# The Reimann–Short equilibration bound

## 1. Premises and conventions

**P1 (closed system).** The Hilbert space has finite dimension. The Hamiltonian is time independent, $H=\sum_n E_nP_n$. The $E_n$ are its *distinct* eigenvalues, and the $P_n$ are the projectors on the eigenspaces, which may have any rank.

**P2 (state).** The initial density operator $\rho_0$ is arbitrary, pure or mixed. It evolves as $\rho(t)=e^{-iHt/\hbar}\rho_0\,e^{iHt/\hbar}$. The level populations $p_n=\mathrm{Tr}[P_n\rho_0]$ are constant in time and sum to 1.

Since $p_n=\mathrm{Tr}[(P_n\rho_0^{1/2})(P_n\rho_0^{1/2})^\dagger]$, a level with $p_n=0$ has $P_n\rho_0=\rho_0P_n=0$ and drops out of the dynamics. Number the occupied levels $n=1,\dots,d$. All sums over levels run over these.

**P3 (non-degenerate gaps).** Write $G_{nm}=E_n-E_m$. For occupied levels with $n\ne m$ and $k\ne l$,

$$G_{nm}=G_{kl}\quad\Longrightarrow\quad n=k\ \text{ and }\ m=l .$$

P3 restricts the distinct energies. It allows a level to be degenerate.

**Norms.** The operator norm $\|A\|$ is the largest singular value of $A$. Hence $\|A^\dagger\|=\|A\|$, $\|A\otimes 1\|=\|A\|$, and a unitary has norm 1. The trace norm is $\|Y\|_1=\mathrm{Tr}\sqrt{Y^\dagger Y}$, and the Hilbert–Schmidt norm is $\|Y\|_2=\sqrt{\mathrm{Tr}[Y^\dagger Y]}$. The trace distance of two states is $D(\rho,\rho')=\tfrac12\|\rho-\rho'\|_1$, which lies between 0 and 1.

**Averages.** The quantum expectation is $\langle A\rangle_t=\mathrm{Tr}[A\rho(t)]$. A bar denotes the infinite-time average,

$$\overline{f}=\lim_{T\to\infty}\frac1T\int_0^T f(t)\,dt .$$

**Definitions.** The dephased state and the effective dimension are

$$\omega=\sum_nP_n\rho_0P_n,\qquad d_{\rm eff}=\frac{1}{\sum_np_n^2}. \tag{1}$$

From $p_n^2\le p_n$ follows $d_{\rm eff}\ge1$. The Cauchy–Schwarz inequality $1=(\sum_np_n)^2\le d\sum_np_n^2$ gives $d_{\rm eff}\le d$, with equality for equal populations.

## 2. Statements

**Theorem 1 (expectation values).** Let P1–P3 hold. For any operator $A$, Hermitian or not, put $\delta A(t)=\langle A\rangle_t-\mathrm{Tr}[A\omega]$. Then

$$\sigma_A^2\equiv\overline{|\delta A|^2}\le\frac{\|A\|^2}{d_{\rm eff}} . \tag{2}$$

**Theorem 2 (subsystems).** Let P1–P3 hold, and let the Hilbert space be a product $\mathcal H_S\otimes\mathcal H_B$ with $\dim\mathcal H_S=d_S$. Put $\rho_S(t)=\mathrm{Tr}_B\,\rho(t)$ and $\omega_S=\mathrm{Tr}_B\,\omega$. Then

$$\overline{D(\rho_S(t),\omega_S)}\le\frac12\sqrt{\frac{d_S^2}{d_{\rm eff}}} . \tag{3}$$

The quantity $\sigma_A^2$ is the variance *in time* of an expectation value. It is to be distinguished from the quantum variance of $A$ in a given state.

## 3. Proof of Theorem 1

### Step 1. Average of a phase

For real $G\ne0$, direct integration gives

$$\frac1T\int_0^Te^{-iGt/\hbar}\,dt=e^{-iGT/2\hbar}\,\frac{\sin(GT/2\hbar)}{GT/2\hbar}. \tag{4}$$

The modulus is at most $2\hbar/(|G|T)$. So $\overline{e^{-iGt/\hbar}}$ is 0 for $G\ne0$ and 1 for $G=0$.

Every function that carries a bar below is a continuous function of the finitely many phases $e^{-iE_nt/\hbar}$. By the Stone–Weierstrass theorem it is a uniform limit of finite sums of exponentials, so its average exists.

### Step 2. The mean state is the dephased state

Insert the spectral decomposition of $H$ on both sides of $\rho_0$:

$$\rho(t)=\sum_{n,m}e^{-iG_{nm}t/\hbar}\,P_n\rho_0P_m . \tag{5}$$

The energies are distinct, so $G_{nm}=0$ is equivalent to $n=m$. The sum is finite and may be averaged term by term. By Step 1,

$$\overline{\rho}=\omega,\qquad\overline{\langle A\rangle}=\mathrm{Tr}[A\omega].$$

This step does not use P3. By (1), $\omega$ commutes with $H$ and satisfies $\mathrm{Tr}[P_n\omega]=p_n$. It is a stationary state that retains every initial population.

For a pure state the return amplitude is $\langle\psi_0|\psi(t)\rangle=\sum_np_ne^{-iE_nt/\hbar}$. The same averaging gives

$$\overline{|\langle\psi_0|\psi(t)\rangle|^2}=\sum_np_n^2=\frac1{d_{\rm eff}} ,$$

so $1/d_{\rm eff}$ is then the mean return probability.

### Step 3. The variance is a sum over gaps

Subtracting $\omega$ removes the terms $n=m$ from (5). Therefore

$$\delta A(t)=\sum_{n\ne m}v_{nm}\,e^{-iG_{nm}t/\hbar},\qquad v_{nm}=\mathrm{Tr}[P_mAP_n\rho_0], \tag{6}$$

where the cyclic property of the trace was used. Multiply by the complex conjugate and average:

$$\sigma_A^2=\sum_{n\ne m}\sum_{k\ne l}v_{nm}v_{kl}^*\;\overline{e^{-i(G_{nm}-G_{kl})t/\hbar}} .$$

By Step 1 a term survives if and only if $G_{nm}=G_{kl}$. By P3 this means $(k,l)=(n,m)$. Hence

$$\sigma_A^2=\sum_{n\ne m}|v_{nm}|^2 . \tag{7}$$

The values of the energies have dropped out. Steps 4 and 5 bound the right side of (7) without further use of P3.

### Step 4. Pure initial state

Let $\rho_0=|\psi_0\rangle\langle\psi_0|$. In each occupied eigenspace define the unit vector

$$|n\rangle=\frac{P_n|\psi_0\rangle}{\sqrt{p_n}},\qquad\text{so that}\qquad|\psi_0\rangle=\sum_n\sqrt{p_n}\,|n\rangle .$$

These $d$ vectors are orthonormal, because $P_nP_m=0$ for $n\ne m$. A degenerate level thus contributes a single vector, whatever its rank.

With $A_{mn}=\langle m|A|n\rangle$, the amplitudes in (6) are $v_{nm}=\sqrt{p_np_m}\,A_{mn}$, and

$$\sum_{n\ne m}|v_{nm}|^2=\sum_{n\ne m}p_np_m\,|A_{mn}|^2 . \tag{8}$$

Add the non-negative terms $n=m$. Then use $p_np_m\le\tfrac12(p_n^2+p_m^2)$, which is $(p_n-p_m)^2\ge0$ rearranged:

$$\sum_{n\ne m}|v_{nm}|^2\le\frac12\sum_np_n^2\sum_m|A_{mn}|^2+\frac12\sum_mp_m^2\sum_n|A_{mn}|^2 .$$

The vectors $|n\rangle$ need not span the space. Bessel's inequality, applied to $A|n\rangle$ and to $A^\dagger|m\rangle$, bounds the inner sums:

$$\sum_m|A_{mn}|^2\le\langle n|A^\dagger A|n\rangle\le\|A\|^2,\qquad\sum_n|A_{mn}|^2\le\langle m|AA^\dagger|m\rangle\le\|A\|^2 . \tag{9}$$

Each of the two halves is therefore at most $\tfrac12\|A\|^2\sum_np_n^2$, and

$$\sum_{n\ne m}|v_{nm}|^2\le\frac{\|A\|^2}{d_{\rm eff}} . \tag{10}$$

### Step 5. Mixed initial state

Diagonalise $\rho_0=\sum_rw_r|\phi_r\rangle\langle\phi_r|$. Introduce an auxiliary space $\mathcal H_R$ with orthonormal basis $|r\rangle$, and form the purification

$$|\Psi\rangle=\sum_r\sqrt{w_r}\;|\phi_r\rangle\otimes|r\rangle .$$

For any operator $O$ on the original space, $\langle\Psi|O\otimes1|\Psi\rangle=\mathrm{Tr}[O\rho_0]$.

On the enlarged space take the Hamiltonian $H\otimes1$ and the operator $A\otimes1$. The distinct energies are the same, and the projectors are $P_n\otimes1$. Three facts follow.

- The choice $O=P_n$ shows that the $p_n$, and hence $d_{\rm eff}$, are unchanged.
- The choice $O=P_mAP_n$ shows that the $v_{nm}$ are unchanged.
- The norm is unchanged, $\|A\otimes1\|=\|A\|$.

The levels of $H\otimes1$ may be degenerate, which Step 4 allows. Apply Step 4 to $|\Psi\rangle$: inequality (10) holds for the mixed state $\rho_0$. Equations (7) and (10) together give (2). ∎

## 4. Two corollaries

**Shift of the operator.** Both $\rho(t)$ and $\omega$ have unit trace, so $\delta A$ is unchanged under $A\to A-c\,1$. Let $A$ be Hermitian, with extreme eigenvalues $a_{\min}$ and $a_{\max}$. The norm of $A-c\,1$ for real $c$ is smallest at the midpoint $c=\tfrac12(a_{\max}+a_{\min})$, where it equals half the spectral range. Hence

$$\sigma_A^2\le\frac{(a_{\max}-a_{\min})^2}{4\,d_{\rm eff}} . \tag{11}$$

For a projector, whose expectation is the probability of a measurement outcome, this reads $\sigma_A^2\le1/(4d_{\rm eff})$.

**Fraction of time.** Fix $\eta>0$. Let $f_T$ be the fraction of the interval $[0,T]$ on which $|\delta A|\ge\eta$. Keeping just those times in the integral gives

$$\frac1T\int_0^T|\delta A|^2\,dt\ge\eta^2f_T .$$

Let $T\to\infty$ and use (2):

$$\limsup_{T\to\infty}f_T\le\frac{\sigma_A^2}{\eta^2}\le\frac{\|A\|^2}{\eta^2\,d_{\rm eff}} . \tag{12}$$

This defines the sense of *equilibration* used here. If $d_{\rm eff}\gg\|A\|^2/\eta^2$, the expectation value lies within $\eta$ of $\mathrm{Tr}[A\omega]$ for most times. Large deviations may recur, and (12) limits the share of time that they occupy.

## 5. Proof of Theorem 2

Put $Y(t)=\rho_S(t)-\omega_S$. This operator is Hermitian and traceless, with real eigenvalues $y_1,\dots,y_{d_S}$. Abbreviate $D(t)=\tfrac12\|Y(t)\|_1$.

### Step 1. From the trace norm to the Hilbert–Schmidt norm

The Cauchy–Schwarz inequality for the eigenvalues gives

$$\|Y\|_1=\sum_j|y_j|\le\sqrt{d_S\sum_jy_j^2}=\sqrt{d_S}\;\|Y\|_2 .$$

For a real function $f$, the inequality $\overline{(f-\overline f)^2}\ge0$ gives $\overline f\le(\overline{f^2})^{1/2}$. Apply this to $f=\|Y\|_2$:

$$\overline D\le\frac12\sqrt{d_S\;\overline{\|Y\|_2^2}} . \tag{13}$$

### Step 2. The basis of unitaries

Choose an orthonormal basis $|j\rangle$, $j=0,\dots,d_S-1$, of $\mathcal H_S$. Define the shift and clock operators and their products:

$$X|j\rangle=|j+1\ \mathrm{mod}\ d_S\rangle,\qquad Z|j\rangle=e^{2\pi ij/d_S}|j\rangle,\qquad W_{ab}=X^aZ^b,$$

with $a,b=0,\dots,d_S-1$. Each $W_{ab}$ is unitary.

Consider $W_{ab}^\dagger W_{a'b'}=Z^{-b}X^{a'-a}Z^{b'}$. For $a\ne a'$ its diagonal elements vanish, and so does its trace. For $a=a'$ its trace is the geometric sum $\sum_je^{2\pi ij(b'-b)/d_S}=d_S\,\delta_{bb'}$. Thus

$$\mathrm{Tr}[W_{ab}^\dagger W_{a'b'}]=d_S\,\delta_{aa'}\delta_{bb'} .$$

The $d_S^2$ operators $W_{ab}/\sqrt{d_S}$ are orthonormal in a space of dimension $d_S^2$, so they form a basis. Parseval's identity gives

$$\|Y\|_2^2=\frac1{d_S}\sum_{a,b}\big|\mathrm{Tr}[W_{ab}^\dagger Y]\big|^2 . \tag{14}$$

### Step 3. Theorem 1 for each coefficient

By the definition of the partial trace,

$$\mathrm{Tr}[W_{ab}^\dagger Y(t)]=\mathrm{Tr}\big[(W_{ab}^\dagger\otimes1_B)(\rho(t)-\omega)\big].$$

This is $\delta A(t)$ for the operator $A=W_{ab}^\dagger\otimes1_B$, which is unitary and has norm 1. Theorem 1 covers non-Hermitian operators, so each of the $d_S^2$ terms in (14) has a time average of at most $1/d_{\rm eff}$:

$$\overline{\|Y\|_2^2}\le\frac1{d_S}\cdot\frac{d_S^2}{d_{\rm eff}}=\frac{d_S}{d_{\rm eff}} . \tag{15}$$

Inserting (15) in (13) gives (3). ∎

**Consequence for measurements.** Split $Y=Y_+-Y_-$ into its positive and negative parts. Since $\mathrm{Tr}\,Y=0$, both parts have trace $D$. For a measurement operator $0\le M\le1$ on $S$, each of $\mathrm{Tr}[MY_\pm]$ lies between 0 and $D$, so $|\mathrm{Tr}[MY]|\le D$. Inequality (3) therefore bounds the mean deviation of every outcome probability on $S$, even if the measurement is chosen anew at each time. The proof places no condition on the strength of the coupling between $S$ and $B$.

## 6. Sharpness and the role of P3

**The constant in (2) cannot be lowered.** Take a space of even dimension $d$, with energies $E_n=2^nE_0$ and $E_0>0$. For $n>m$, the binary form of $2^n-2^m$ has ones in positions $m$ to $n-1$. It determines $n$ and $m$, so P3 holds.

Take a pure state with $p_n=1/d$, so that $d_{\rm eff}=d$. Let $A$ exchange $|2k-1\rangle$ and $|2k\rangle$ for $k=1,\dots,d/2$. Then $\|A\|=1$, and $A$ has $d$ off-diagonal elements equal to 1. Equations (7) and (8) give $\sigma_A^2=d/d^2=1/d_{\rm eff}$, which is equality in (2).

**P3 cannot be dropped.** Put $K$ atoms in $K$ separate double wells, one atom in each, all starting on the left. Well $k$ has the Hamiltonian $-J_k(|L\rangle\langle R|+|R\rangle\langle L|)$, with $J_k=2^kJ_0$ and $J_0>0$. Its state at time $t$ is

$$\cos(J_kt/\hbar)\,|L\rangle+i\sin(J_kt/\hbar)\,|R\rangle .$$

The total energies $\sum_k\pm J_k$ are distinct, by the uniqueness of binary expansions. Each has population $2^{-K}$, so $d_{\rm eff}=2^K$. The gap $2J_k$ occurs for each of the $2^{K-1}$ energy eigenstates of the other wells, so P3 fails for $K\ge2$.

Let $A$ be the number of atoms on the left minus the number on the right, divided by $K$. Then $\|A\|=1$ and

$$\langle A\rangle_t=\frac1K\sum_{k=1}^K\cos(2J_kt/\hbar),\qquad\sigma_A^2=\frac1{K^2}\cdot\frac K2=\frac1{2K} .$$

For $K\ge3$ this exceeds $1/d_{\rm eff}=2^{-K}$, and (2) is violated.

## 7. Finite averaging time

Let P1–P3 hold with $d\ge2$. Label the $N_G=d(d-1)$ ordered pairs $(n,m)$, $n\ne m$, by $\alpha$. By P3 the smallest separation of two gaps,

$$\varepsilon=\min_{\alpha\ne\beta}|G_\alpha-G_\beta| ,$$

is positive. Square (6) and average over $[0,T]$. Bound the terms $\alpha\ne\beta$ with (4) and with $|v_\alpha v_\beta|\le\tfrac12(|v_\alpha|^2+|v_\beta|^2)$. The two halves are equal by symmetry, so

$$\frac1T\int_0^T|\delta A|^2\,dt\le\sum_\alpha|v_\alpha|^2\Big(1+\frac{2\hbar}{T}\sum_{\beta\ne\alpha}\frac1{|G_\alpha-G_\beta|}\Big).$$

On either side of $G_\alpha$, the $k$-th nearest gap is at least $k\varepsilon$ away. The inner sum is therefore at most

$$\frac2\varepsilon\sum_{k=1}^{N_G}\frac1k\le\frac2\varepsilon\,(1+\ln N_G).$$

With (10),

$$\frac1T\int_0^T|\delta A|^2\,dt\le\frac{\|A\|^2}{d_{\rm eff}}\Big(1+\frac{T_*}{T}\Big),\qquad T_*=\frac{4\hbar\,(1+\ln N_G)}{\varepsilon}. \tag{16}$$

For $T\ge T_*$ the mean over $[0,T]$ is thus at most twice the bound in (2).

## 8. Illustration: a density wave in an optical lattice

**Model.** Take an open chain with an even number $N_s$ of lattice sites and $K=N_s/2$ bosonic atoms, described by the Bose–Hubbard Hamiltonian with a linear tilt:

$$H=-J\sum_{j=1}^{N_s-1}\big(b_j^\dagger b_{j+1}+b_{j+1}^\dagger b_j\big)+\frac U2\sum_{j=1}^{N_s}\hat n_j(\hat n_j-1)+F\sum_{j=1}^{N_s}j\,\hat n_j .$$

Here $b_j$ annihilates an atom on site $j$, and $\hat n_j=b_j^\dagger b_j$. The atom number is conserved, and the $K$-atom sector has dimension $\binom{N_s+K-1}{K}$.

The initial state is the density wave $|\psi_0\rangle=\prod_{j\ \mathrm{odd}}b_j^\dagger|\mathrm{vac}\rangle$, with one atom on each odd site. The observable is the imbalance

$$\mathcal I=\frac1K\sum_{j=1}^{N_s}(-1)^{j+1}\,\hat n_j .$$

In the $K$-atom sector its spectrum runs from $-1$ to $1$. So $\|\mathcal I\|=1$, and (2) and (11) coincide. Initially $\langle\mathcal I\rangle_0=1$.

**Two sum rules.** In $|\psi_0\rangle$ the interaction energy vanishes, and the tilt energy is $F\sum_{k=1}^K(2k-1)=K^2F$. Each of the $N_s-1$ bonds joins an occupied site to an empty one. Hopping therefore produces $N_s-1$ orthonormal states, each with amplitude $-J$ and each orthogonal to $|\psi_0\rangle$. Hence

$$\sum_np_nE_n=K^2F,\qquad\sum_np_n(E_n-K^2F)^2=(N_s-1)J^2 . \tag{17}$$

**Parameters.** Take $K$ = 2, so that $|\psi_0\rangle=b_1^\dagger b_3^\dagger|\mathrm{vac}\rangle$ and the sector has dimension 10. Assume $J/h$ = 100 Hz, $U/J$ = 2 and $F/J$ = 0.3. All numbers below belong to this model.

**Spectrum.** Diagonalising $H$ in the occupation-number basis gives the following levels and populations.

| $n$ | $E_n/J$ | $p_n$ |
|---|---|---|
| 1 | -1.424 | 0.2158 |
| 2 | -0.250 | 0.0071 |
| 3 | 0.687 | 0.2194 |
| 4 | 1.093 | 0.0231 |
| 5 | 1.898 | 0.3568 |
| 6 | 3.015 | 0.0694 |
| 7 | 3.103 | 0.0496 |
| 8 | 4.163 | 0.0105 |
| 9 | 4.922 | 0.0347 |
| 10 | 5.794 | 0.0136 |

The mean energy is 1.20 $J$ and the energy variance is 3 $J^2$, in agreement with (17).

All ten levels are distinct and occupied, so $d$ = 10 and $N_G$ = 90. The smallest separation of two gaps is $\varepsilon$ = 0.00608 $J$. It is positive, so P3 holds. Equation (1) gives $d_{\rm eff}$ = 4.32.

**Imbalance.** The time-averaged value is $\mathrm{Tr}[\mathcal I\omega]=\sum_np_n\mathcal I_{nn}$ = 0.0870.

- Equations (7) and (8) give the temporal variance $\sigma_{\mathcal I}^2$ = 0.0712.
- Theorem 1 gives the bound $1/d_{\rm eff}$ = 0.231. The variance is 0.307 times this bound.
- By (12), the long-run fraction of time with $|\delta\mathcal I|\ge\eta=3/4$ is at most $1/(\eta^2d_{\rm eff})$ = 0.411. Using the variance itself lowers this limit to 0.126.
- By (16), $T_*$ = 5.76 s. Over any interval $[0,T]$ with $T\ge T_*$, the mean of $|\delta\mathcal I|^2$ is at most 0.463.

Theorem 1 bounds the mean square of the oscillating sum (6), and the figure shows what this means for $\langle\mathcal I\rangle_t$ with $K$ = 2, $U/J$ = 2 and $F/J$ = 0.3. The imbalance falls from 1 and keeps oscillating about its time average 0.0870, with a long-run root-mean-square deviation $\sigma_{\mathcal I}$ = 0.267. The outer lines lie $1/\sqrt{d_{\rm eff}}$ = 0.481 above and below the average; this distance bounds $\sigma_{\mathcal I}$, while the deviation at a single instant may exceed it, as it does at $t=0$.

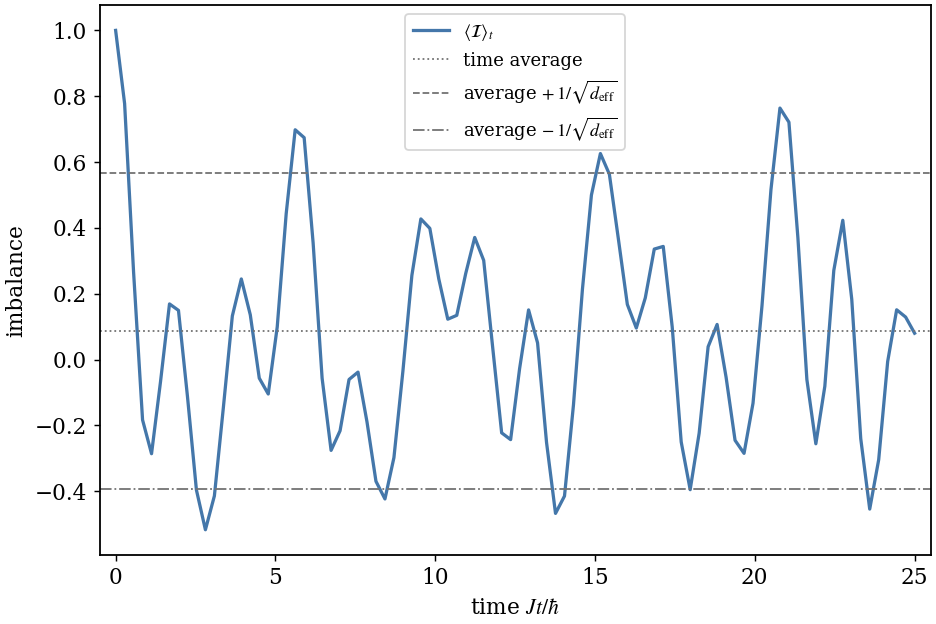

**One site as the subsystem.** Let $S$ be site 1, which holds $q=0,\dots,K$ atoms, so that $d_S=K+1$ = 3. To obtain the product structure of Theorem 2, embed the $K$-atom sector in the product of $N_s$ site spaces, each truncated at $K$ atoms. The truncated Hamiltonian conserves the atom number and is unchanged in that sector. The occupied energies and the $p_n$ therefore stay the same.

Both $\rho(t)$ and $\omega$ have total atom number $K$. An element $\langle q|\rho_S|q'\rangle$ requires the other sites to hold both $K-q$ and $K-q'$ atoms, so it vanishes for $q\ne q'$. The same holds for $\omega_S$. With $\Pi_q$ the projector on $q$ atoms at site 1, it follows that

$$\overline{\|Y\|_2^2}=\sum_{q=0}^{K}\sigma_{\Pi_q}^2 .$$

Equations (7) and (8) give the variances 0.0248, 0.0265 and 0.00280 for $q=0,\dots,K$, in that order. Their sum, 0.0540, lies below the bound $d_S/d_{\rm eff}$ = 0.694 of (15).

Inserted in (13), this sum limits the mean trace distance to $\overline D\le$ 0.201. Theorem 2, which needs just $d_S$ and $d_{\rm eff}$, gives $\overline D\le$ 0.722.